Dear colleague,

A qubit in a superposition of energy eigenstates has a definite mean energy before and after a pulse, but measuring its energy beforehand changes the state on which the pulse acts. In the problems below I construct the Kirkwood–Dirac quasiprobability of work, which keeps the mean energy change of the unmeasured state. I then bound its negative values and show that no positive scheme linear in the state can, for all pulses, both keep this mean and agree with energy measurements before and after the pulse on mixtures of energy eigenstates. Finally I evaluate the quasiprobability for a model of your transmon.

**Conventions.** The system has a finite-dimensional Hilbert space and evolves unitarily from $t=0$ to $t=\tau$. A *protocol* consists of the initial Hamiltonian, the final Hamiltonian and the propagator $U$ between them. I write

$$H(0)=\sum_i E_iP_i,\qquad H(\tau)=\sum_f E'_fP'_f .$$

The eigenvalues within each sum are distinct, and each set of orthogonal projectors sums to the identity. The projectors may have any rank. Referred back to $t=0$, the final projectors and the final Hamiltonian are

$$Q_f=U^\dagger P'_fU,\qquad K=U^\dagger H(\tau)U=\sum_fE'_fQ_f .$$

Work is positive when the system gains energy, and the pair $(i,f)$ carries the work $w_{if}=E'_f-E_i$. The weight of a work value is the sum of the weights of all pairs that carry it. For an initial density matrix $\rho$, the *undisturbed mean work* is

$$W=\mathrm{Tr}[H(\tau)U\rho U^\dagger]-\mathrm{Tr}[H(0)\rho]=\mathrm{Tr}[(K-H(0))\rho].\tag{1}$$

I call $\rho$ *coherent* if $[\rho,H(0)]\neq0$. Measurements are ideal and projective: the outcome $i$ leaves the unnormalised state $P_i\rho P_i$, whose trace is the probability of that outcome.

## Problem 1. What the first measurement removes

You measure $H(0)$, apply $U$, and measure $H(\tau)$. Find the joint probability $p_{if}$ of this two-point scheme, its marginals and its mean work $W_{\rm TP}$. For which protocols is $W_{\rm TP}=W$ in every state?

**Solution.** The first measurement leaves $P_i\rho P_i$, and the drive turns this into $UP_i\rho P_iU^\dagger$. The second measurement then gives

$$p_{if}=\mathrm{Tr}[P'_fUP_i\rho P_iU^\dagger]=\mathrm{Tr}[Q_fP_i\rho P_i].\tag{2}$$

This is non-negative, being the trace of a product of two positive operators. Define the dephasing map $\mathcal D(X)=\sum_iP_iXP_i$. The marginals are

$$\sum_fp_{if}=\mathrm{Tr}[P_i\rho],\qquad \sum_ip_{if}=\mathrm{Tr}[Q_f\mathcal D(\rho)].$$

The first is the energy distribution of your initial state. The second is the final energy distribution that the dephased state $\mathcal D(\rho)$ would produce. Weighting them with $E_i$ and $E'_f$ gives $W_{\rm TP}=\mathrm{Tr}[K\mathcal D(\rho)]-\mathrm{Tr}[H(0)\rho]$. By cyclicity of the trace, $\mathcal D$ can be moved from $\rho$ to $K$, so that

$$W-W_{\rm TP}=\mathrm{Tr}[K(\rho-\mathcal D(\rho))]=\mathrm{Tr}[(K-\mathcal D(K))\rho].\tag{3}$$

For any operator $X$ we have $P_i[H(0),X]P_j=(E_i-E_j)P_iXP_j$. Hence $X$ commutes with $H(0)$ if and only if its blocks with $i\neq j$ vanish, which is the statement $X=\mathcal D(X)$. Such an $X$ commutes with each $P_i$.

The difference (3) therefore vanishes for every state that commutes with $H(0)$. It vanishes for all states if and only if $K=\mathcal D(K)$, that is, if $[K,H(0)]=0$. For any other protocol there is a coherent state whose mean work the two-point scheme misses.

This suggests two requirements on a work distribution:

- **R1.** Its mean equals the undisturbed mean work (1) for every state.
- **R2.** It equals the two-point distribution whenever $[\rho,H(0)]=0$.

## Problem 2. A distribution that meets both requirements

Remove the projector to the right of $\rho$ in (2), and define the Kirkwood–Dirac quasiprobability

$$q_{if}=\mathrm{Tr}[U^\dagger P'_fUP_i\rho]=\mathrm{Tr}[Q_fP_i\rho].\tag{4}$$

Find its marginals, and show that it satisfies R1 and R2. Show that its real part does too.

**Solution.** Each projector now appears once, so completeness can be used on either index:

$$\sum_fq_{if}=\mathrm{Tr}[P_i\rho],\qquad \sum_iq_{if}=\mathrm{Tr}[P'_fU\rho U^\dagger].\tag{5}$$

The first marginal is what you find by measuring the energy before the drive. The second is what you find by measuring it after the drive, in a separate run with no earlier measurement. Summing either marginal gives $\sum_{if}q_{if}=1$.

Since $w_{if}$ is a term depending on $f$ minus a term depending on $i$, the marginals fix the mean:

$$\sum_{if}w_{if}\,q_{if}=\sum_fE'_f\,\mathrm{Tr}[P'_fU\rho U^\dagger]-\sum_iE_i\,\mathrm{Tr}[P_i\rho]=W .$$

This is R1. For R2, let $P_i^\perp=1-P_i$ and insert $1=P_i+P_i^\perp$ to the right of $\rho$ in (4). The result is

$$q_{if}=p_{if}+d_{if},\qquad d_{if}=\mathrm{Tr}[Q_fP_i\rho P_i^\perp].\tag{6}$$

The term $d_{if}$ contains the coherences between level $i$ and the other levels. If $[\rho,H(0)]=0$, then $\rho$ commutes with $P_i$ by Problem 1, and $P_i\rho P_i^\perp=\rho P_iP_i^\perp=0$. Thus $q_{if}=p_{if}$, which is R2.

The same term can be written $d_{if}=\mathrm{Tr}[P_i^\perp Q_fP_i\rho]$, so it also vanishes if $[Q_f,P_i]=0$. A negative or non-real $q_{if}$ therefore needs both a coherent state and a pair of projectors that do not commute.

The right-hand sides of (5), the mean $W$ and the probabilities $p_{if}$ are real. Taking real parts of the equations above shows that $\mathrm{Re}\,q_{if}$ has the same marginals and satisfies R1 and R2. The imaginary parts sum to zero along each row and each column.

## Problem 3. How negative an entry can be

Prove that $\mathrm{Re}\,q_{if}\ge-1/8$ for every pair $(i,f)$, every state and every protocol, and find the condition for equality. Bound the imaginary part as well.

**Solution.** Fix the pair and write $P=P_i$ and $Q=Q_f$. The complex conjugate of $\mathrm{Tr}[QP\rho]$ is $\mathrm{Tr}[PQ\rho]$, so

$$\mathrm{Re}\,q_{if}=\tfrac12\mathrm{Tr}[(QP+PQ)\rho],\qquad \mathrm{Im}\,q_{if}=\frac1{2\mathrm i}\mathrm{Tr}[(QP-PQ)\rho].$$

Here and below the upright $\mathrm i$ is the imaginary unit. Using $P^2=P$ and $Q^2=Q$, expand the square

$$\left(P+Q-\tfrac12\right)^2=(P+Q+PQ+QP)-(P+Q)+\tfrac14=PQ+QP+\tfrac14 .$$

Substitution gives

$$\mathrm{Re}\,q_{if}=\tfrac12\mathrm{Tr}\left[\left(P+Q-\tfrac12\right)^2\rho\right]-\tfrac18\;\ge\;-\tfrac18,\tag{7}$$

because the square of a Hermitian operator has a non-negative expectation value. That expectation value is zero if and only if $P+Q-\tfrac12$ annihilates every vector in the support of $\rho$. Equality thus requires, and is ensured by, a state lying in an eigenspace of $P+Q$ with eigenvalue $1/2$. Neither the dimension nor the ranks of the projectors entered the argument.

For the imaginary part, introduce $A=2P-1$ and $B=2Q-1$. Both are Hermitian and square to the identity, so $AB$ and $BA$ are unitary and their expectation values have modulus at most 1. Since $BA-AB=4(QP-PQ)$,

$$|\mathrm{Im}\,q_{if}|=\tfrac18\,\big|\mathrm{Tr}[BA\rho]-\mathrm{Tr}[AB\rho]\big|\le\tfrac14 .\tag{8}$$

## Problem 4. A qubit reaches both bounds

Take a two-level system with $H(0)=H(\tau)=\varepsilon|1\rangle\langle1|$ and $\varepsilon>0$. Write matrices in the order $|0\rangle,|1\rangle$, with $\sigma_z=|0\rangle\langle0|-|1\rangle\langle1|$ and $\sigma_x=|0\rangle\langle1|+|1\rangle\langle0|$. Let the propagator be

$$U_\theta=\cos\theta\,\sigma_z+\sin\theta\,\sigma_x=\begin{pmatrix}c&s\\ s&-c\end{pmatrix},\tag{9}$$

where $c=\cos\theta$, $s=\sin\theta$ and $0<\theta<\pi/2$. Up to a phase, this is a rotation of the Bloch vector by $\pi$ about an axis tilted by $\theta$ from $z$ towards $x$. I call it a Hadamard-type rotation, the Hadamard gate itself being $\theta=\pi/4$. Find $q_{if}$ for a general state, and show that (7) and (8) cannot be improved.

**Solution.** Let $n$ be the excited-state population and $z=\langle0|\rho|1\rangle$ the coherence. Then

$$\rho=\begin{pmatrix}1-n&z\\ z^*&n\end{pmatrix},\quad Q_0=\begin{pmatrix}c^2&cs\\ cs&s^2\end{pmatrix},\quad Q_1=\begin{pmatrix}s^2&-cs\\ -cs&c^2\end{pmatrix}.$$

With $P_i=|i\rangle\langle i|$, definition (4) becomes $q_{if}=\langle i|\rho\,Q_f|i\rangle$. Multiplying out,

$$\begin{aligned}q_{00}&=(1-n)c^2+cs\,z,& q_{01}&=(1-n)s^2-cs\,z,\\ q_{10}&=ns^2+cs\,z^*,& q_{11}&=nc^2-cs\,z^*.\end{aligned}\tag{10}$$

Setting $z=0$ gives the two-point probabilities $p_{if}$. The pair $(0,1)$ carries the work $+\varepsilon$, the pair $(1,0)$ carries $-\varepsilon$, and the other two carry none. The mean is therefore $\varepsilon(q_{01}-q_{10})$, and

$$W=\varepsilon s^2(1-2n)-2\varepsilon cs\,\mathrm{Re}\,z,\qquad W_{\rm TP}=\varepsilon s^2(1-2n).\tag{11}$$

To minimise $\mathrm{Re}\,q_{01}$ over states, use (7). The matrix $P_0+Q_1$ has trace 2 and determinant $c^2$, so its eigenvalues are $1\pm s$. The eigenvalue closer to $1/2$ is $1-s$, and its eigenvector gives

$$\min_\rho\mathrm{Re}\,q_{01}=\tfrac12\left(\tfrac12-s\right)^2-\tfrac18=-\tfrac12s(1-s).\tag{12}$$

This is negative throughout $0<\theta<\pi/2$ and equals $-1/8$ at $s=1/2$, that is, at $\theta=\pi/6$. The minimising state there is $(|0\rangle+\sqrt3\,|1\rangle)/2$. It has $n=3/4$ and $z=\sqrt3/4$, and (10) confirms $q_{01}=1/16-3/16=-1/8$.

For the imaginary part, take $\theta=\pi/4$ and the state $(|0\rangle+\mathrm i|1\rangle)/\sqrt2$, which has $n=1/2$ and $z=-\mathrm i/2$. Then $q_{01}=(1+\mathrm i)/4$, so (8) is reached too.

## Problem 5. No positive linear scheme meets both requirements

Suppose a scheme assigns, for each protocol, a true probability distribution of real work values to every state. Suppose also that it is linear in $\rho$: a mixture of states yields the same mixture of distributions. Show that it cannot satisfy R1 and R2 for all protocols.

**Solution.** One protocol on which the requirements conflict is enough, and I take that of Problem 4.

The probability that the work lies in a given set is a linear function of $\rho$, so it has the form $\mathrm{Tr}[M\rho]$ with a Hermitian matrix $M$ that does not depend on the state. This probability is non-negative in every pure state, which makes $M$ positive semidefinite.

Divide the real line into four sets: the points $+\varepsilon$, $-\varepsilon$ and $0$, and the rest. Call their matrices $M_+$, $M_-$, $M_0$ and $M_{\rm r}$. Normalisation in every state requires

$$M_++M_-+M_0+M_{\rm r}=1 .$$

Now apply R2 to the two energy eigenstates. By (10), the state $|0\rangle$ gives the work $+\varepsilon$ with probability $s^2$ and zero work otherwise. The state $|1\rangle$ gives $-\varepsilon$ with probability $s^2$ and zero work otherwise. This fixes the diagonal elements: they are $(s^2,0)$ for $M_+$, $(0,s^2)$ for $M_-$ and $(0,0)$ for $M_{\rm r}$.

A positive semidefinite $2\times2$ matrix has a non-negative determinant, so

$$|\langle0|M|1\rangle|^2\le\langle0|M|0\rangle\,\langle1|M|1\rangle .$$

Each of the three matrices has a zero on its diagonal, and its off-diagonal elements must therefore vanish. Normalisation then fixes the fourth:

$$M_+=s^2P_0,\qquad M_-=s^2P_1,\qquad M_{\rm r}=0,\qquad M_0=c^2\,1 .$$

Positivity, linearity and R2 have forced the scheme to give the two-point distribution in every state, coherent or not. Its mean is $\varepsilon\,\mathrm{Tr}[(M_+-M_-)\rho]=\varepsilon s^2(1-2n)$. By (11), this differs from $W$ whenever $\mathrm{Re}\,z\neq0$, so R1 fails. This completes the proof.

Each of the four premises is needed, since any three of them can be met together:

- Without R1, the two-point scheme serves.
- Without R2, a projective measurement of $K-H(0)$ serves, because its mean is (1). For the qubit its outcomes are $\pm\varepsilon s$, which differ from the two-point values $0$ and $\pm\varepsilon$.
- Without linearity, one can use $p_{if}$ for states commuting with $H(0)$ and the product of the two marginals (5) for all other states.
- Without positivity, $\mathrm{Re}\,q_{if}$ serves, by Problem 2.

In the last case the matrix that takes the place of $M_+$ is

$$\tfrac12(Q_1P_0+P_0Q_1)=\begin{pmatrix}s^2&-cs/2\\ -cs/2&0\end{pmatrix}.$$

It has the diagonal that R2 demands, together with off-diagonal elements that contribute $-\varepsilon cs\,\mathrm{Re}\,z$ to the mean work, half of the coherent part in (11). Its determinant $-c^2s^2/4$ is negative, and its negative eigenvalue is (12).

## Problem 6. Obtaining the quasiprobability from counts

A negative number is not the frequency of any outcome. Show that you can nevertheless obtain $q_{if}$ from ordinary probabilities if you can apply the phase gate $V_i(\varphi)=P_i+e^{\mathrm i\varphi}P_i^\perp$ before the drive. Find the statistical variance of the real part.

**Solution.** The gate leaves the diagonal blocks of the state unchanged and rotates the phases of the others:

$$V_i\rho V_i^\dagger=P_i\rho P_i+P_i^\perp\rho P_i^\perp+e^{-\mathrm i\varphi}P_i\rho P_i^\perp+e^{\mathrm i\varphi}P_i^\perp\rho P_i .$$

Apply $U$ next and measure the final energy, with no initial measurement. The last two terms are adjoints of each other, so the outcome $f$ has the probability

$$r_{if}(\varphi)=\mathrm{Tr}[Q_f(P_i\rho P_i+P_i^\perp\rho P_i^\perp)]+2\,\mathrm{Re}\left(e^{-\mathrm i\varphi}d_{if}\right).$$

The first term does not depend on $\varphi$ and cancels between opposite phases. With (6) this gives

$$q_{if}=p_{if}+\frac{r_{if}(0)-r_{if}(\pi)}4+\mathrm i\,\frac{r_{if}(\pi/2)-r_{if}(3\pi/2)}4 .\tag{13}$$

The real part thus takes three runs: one two-point run, and two runs with a final measurement alone. Let each run consist of $N$ independent shots, and estimate each probability by its observed frequency. The counts are binomial, so a probability $p$ is estimated with variance $p(1-p)/N$. The variances of independent runs add, weighted by the squares of the coefficients in (13). Dropping the indices, the estimate of $\mathrm{Re}\,q$ has variance $v/N$, where

$$v=p(1-p)+\frac{r(0)[1-r(0)]+r(\pi)[1-r(\pi)]}{16}.\tag{14}$$

## Problem 7. A Hadamard-type pulse on the transmon

I model your transmon by its two lowest levels, with no noise during the pulse and with a drive of rotating-wave form. For $0<t<\tau$ the model Hamiltonian is

$$H(t)=\varepsilon|1\rangle\langle1|+\frac{\hbar\Omega}2\left(e^{\mathrm i\omega t}|0\rangle\langle1|+e^{-\mathrm i\omega t}|1\rangle\langle0|\right).$$

The drive is off at $t=0$ and at $t=\tau$, so $W$ includes the work of switching it. The amplitude $\Omega$ and the detuning $\delta=\omega-\varepsilon/\hbar$ are both positive. Choose the pulse so that the results of Problem 4 apply.

**Solution.** Write the state as $G(t)$ times a rotating-frame state, with $G(t)=\exp(-\mathrm i\omega t|1\rangle\langle1|)$. The two frames coincide at $t=0$. The rotating-frame Hamiltonian is constant:

$$G^\dagger HG-\hbar\omega|1\rangle\langle1|=\frac\hbar2(\delta\,\sigma_z+\Omega\,\sigma_x)-\frac{\hbar\delta}2 .$$

Put $\delta=\Omega_R\cos\theta$ and $\Omega=\Omega_R\sin\theta$, with $\Omega_R=\sqrt{\delta^2+\Omega^2}$. The bracket becomes $\Omega_RU_\theta$, and since $U_\theta^2=1$ the laboratory-frame propagator is

$$U(t)=e^{\mathrm i\delta t/2}\,G(t)\left[\cos\frac{\Omega_Rt}2-\mathrm i\sin\frac{\Omega_Rt}2\;U_\theta\right].$$

At $\tau=\pi/\Omega_R$ this equals $G(\tau)U_\theta$ up to a phase. The phase cancels in $Q_f=U^\dagger P'_fU$, and so does $G(\tau)$, which commutes with the final projectors. Equations (10) to (12) therefore hold for this pulse, with $\rho$ the laboratory-frame state at $t=0$.

For the numbers I assume a transition frequency $\varepsilon/h$ of 5 GHz and a generalised Rabi frequency $\Omega_R/2\pi$ of 20 MHz. The numerical results below belong to this model. The level spacing is 0.0207 meV, and the pulse lasts 25 ns. For the Hadamard gate, $\delta/2\pi$ and $\Omega/2\pi$ are both 14.1 MHz. For $\theta=\pi/8$, which you will need next, $\delta/2\pi$ is 18.5 MHz and $\Omega/2\pi$ is 7.65 MHz.

## Problem 8. The transmon in the plus state

Prepare $|+\rangle=(|0\rangle+|1\rangle)/\sqrt2$ and apply the pulse. Compare the quasiprobability with the two-point distribution. Does the Hadamard gate produce a negative entry? Which angle makes $q_{01}$ most negative?

**Solution.** The plus state has $n=z=1/2$, so all four entries of (10) are real:

$$q_{00}=\frac{c(c+s)}2,\quad q_{01}=\frac{s(s-c)}2,\quad q_{10}=\frac{s(s+c)}2,\quad q_{11}=\frac{c(c-s)}2 .\tag{15}$$

The two-point probabilities are $p_{00}=p_{11}=c^2/2$ and $p_{01}=p_{10}=s^2/2$. From (11),

$$W=-\frac\varepsilon2\sin2\theta,\qquad W_{\rm TP}=0 .$$

Averaged over its outcomes, the first measurement turns the plus state into the equal mixture, which no unitary changes. The whole of the undisturbed mean work therefore comes from the coherence.

The Hadamard gate maps $|+\rangle$ to $|0\rangle$, and the qubit gives up the energy $\varepsilon/2$. Here $c=s$, so $q_{00}=q_{10}=1/2$ and $q_{01}=q_{11}=0$. No entry is negative, although the distribution differs from the two-point one, whose four entries are all $1/4$. This is consistent with Problem 5, which concerns positivity in all states: by (12), the same gate gives $\mathrm{Re}\,q_{01}=(1-\sqrt2)/4$ in another state.

Tilting the axis either way makes one entry negative in the plus state. For $\theta>\pi/4$ it is $q_{11}$, but the total weight of zero work, $q_{00}+q_{11}=c^2$, stays positive. For $\theta<\pi/4$ it is $q_{01}$. No other pair carries the work $+\varepsilon$, so the work distribution itself is then negative at that value. To find the minimum, write

$$q_{01}=\frac{1-\cos2\theta-\sin2\theta}4=\frac{1-\sqrt2\,\sin(2\theta+\pi/4)}4 .$$

The minimum lies at $\theta=\pi/8$ and equals $(1-\sqrt2)/4$, which is the fraction 0.828 of the bound $-1/8$. The table compares the two pulses.

| Pair $(i,f)$ | Work | $p_{if}$, $\theta=\pi/4$ | $q_{if}$, $\theta=\pi/4$ | $p_{if}$, $\theta=\pi/8$ | $q_{if}$, $\theta=\pi/8$ |
|---|---|---|---|---|---|
| $(0,0)$ | $0$ | $1/4$ | $1/2$ | 0.427 | 0.604 |
| $(0,1)$ | $+\varepsilon$ | $1/4$ | $0$ | 0.0732 | −0.104 |
| $(1,0)$ | $-\varepsilon$ | $1/4$ | $1/2$ | 0.0732 | 0.250 |
| $(1,1)$ | $0$ | $1/4$ | $0$ | 0.427 | 0.250 |

The undisturbed mean work, expressed as $W/h$, is −2.50 GHz for the Hadamard gate and −1.77 GHz for $\theta=\pi/8$. The two-point mean is zero for both.

The plot below follows the weight of the work $+\varepsilon$ as the axis tilts, comparing $q_{01}$ and $p_{01}$ in the plus state with the minimum (12) of $\mathrm{Re}\,q_{01}$ over all states. The two-point probability is never negative, whereas $q_{01}$ is negative for $0<\theta<\pi/4$, reaches −0.104 at $\theta=\pi/8$ and crosses zero at the Hadamard gate. The minimum over states is negative throughout $0<\theta<\pi/2$ and touches the bound $-1/8$ only at $\theta=\pi/6$.

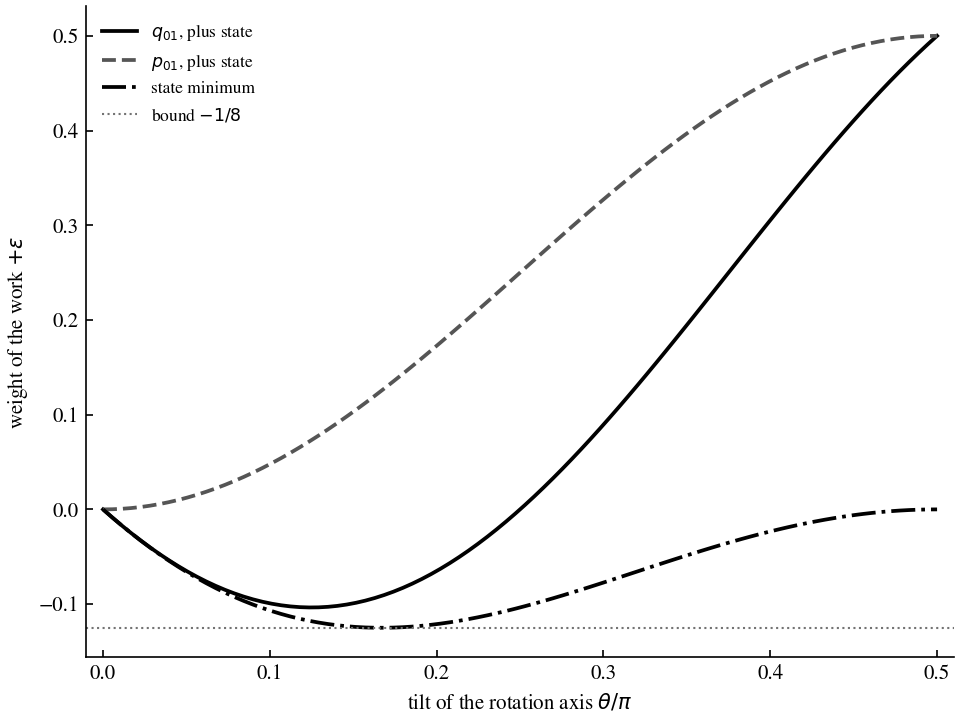

## Problem 9. Resolving the negative entry

(a) Suppose the transmon dephases during a wait $t_{\rm w}$ before the pulse. Take the populations as unchanged and the coherence at the start of the pulse as real, $z=\eta/2$, with $\eta=e^{-t_{\rm w}/T_2}$ and a coherence time $T_2$. How long does $q_{01}$ stay negative?

(b) For the undephased plus state and $\theta=\pi/8$, how many shots per run put $q_{01}$ at least 5 standard deviations of its estimate below zero?

**Solution.** (a) Equation (10) gives

$$q_{01}=\frac{s(s-\eta c)}2=\frac{1-\cos2\theta-\eta\sin2\theta}4 ,$$

which is negative if and only if $\eta>\tan\theta$. At $\theta=\pi/8$, where $\cot\theta=1+\sqrt2$, the entry stays negative for

$$t_{\rm w}<T_2\ln(1+\sqrt2),$$

that is, up to 0.881 times $T_2$. If you retune the axis to $\tan2\theta=\eta$, the sum $\cos2\theta+\eta\sin2\theta$ takes its largest value $\sqrt{1+\eta^2}$, and

$$q_{01}=\frac{1-\sqrt{1+\eta^2}}4 .$$

Any nonzero $\eta$ thus gives a negative entry at a suitable angle. At $\eta=0$ the state commutes with $H(0)$, and the two-point distribution returns, as R2 demands.

(b) The phase gate $V_0(\varphi)$ turns the plus state into $(|0\rangle+e^{\mathrm i\varphi}|1\rangle)/\sqrt2$. By (9), the probability of finding the transmon excited after the pulse is

$$r_{01}(\varphi)=\tfrac12\left|s-c\,e^{\mathrm i\varphi}\right|^2=\tfrac12(1-\sin2\theta\cos\varphi).$$

At $\theta=\pi/8$ your three runs have these probabilities:

1. The two-point run on $|+\rangle$ gives "ground, then excited" with probability 0.0732.
2. The pulse on $|+\rangle$, with no initial measurement, gives "excited" with probability 0.146.
3. The pulse on $(|0\rangle-|1\rangle)/\sqrt2$, with no initial measurement, gives "excited" with probability 0.854.

By (13), the first probability plus a quarter of the difference between the second and the third is −0.104, in agreement with (15). Equation (14) gives a value of 0.0835 for $v$. A separation of $k$ standard deviations requires $|q_{01}|\ge k\sqrt{v/N}$, or

$$N\ge\frac{k^2v}{q_{01}^2}.$$

With 195 shots in each of the three runs, the weight −0.104 that the model transmon assigns to absorbing one quantum $\varepsilon$ lies at least 5 standard deviations below zero.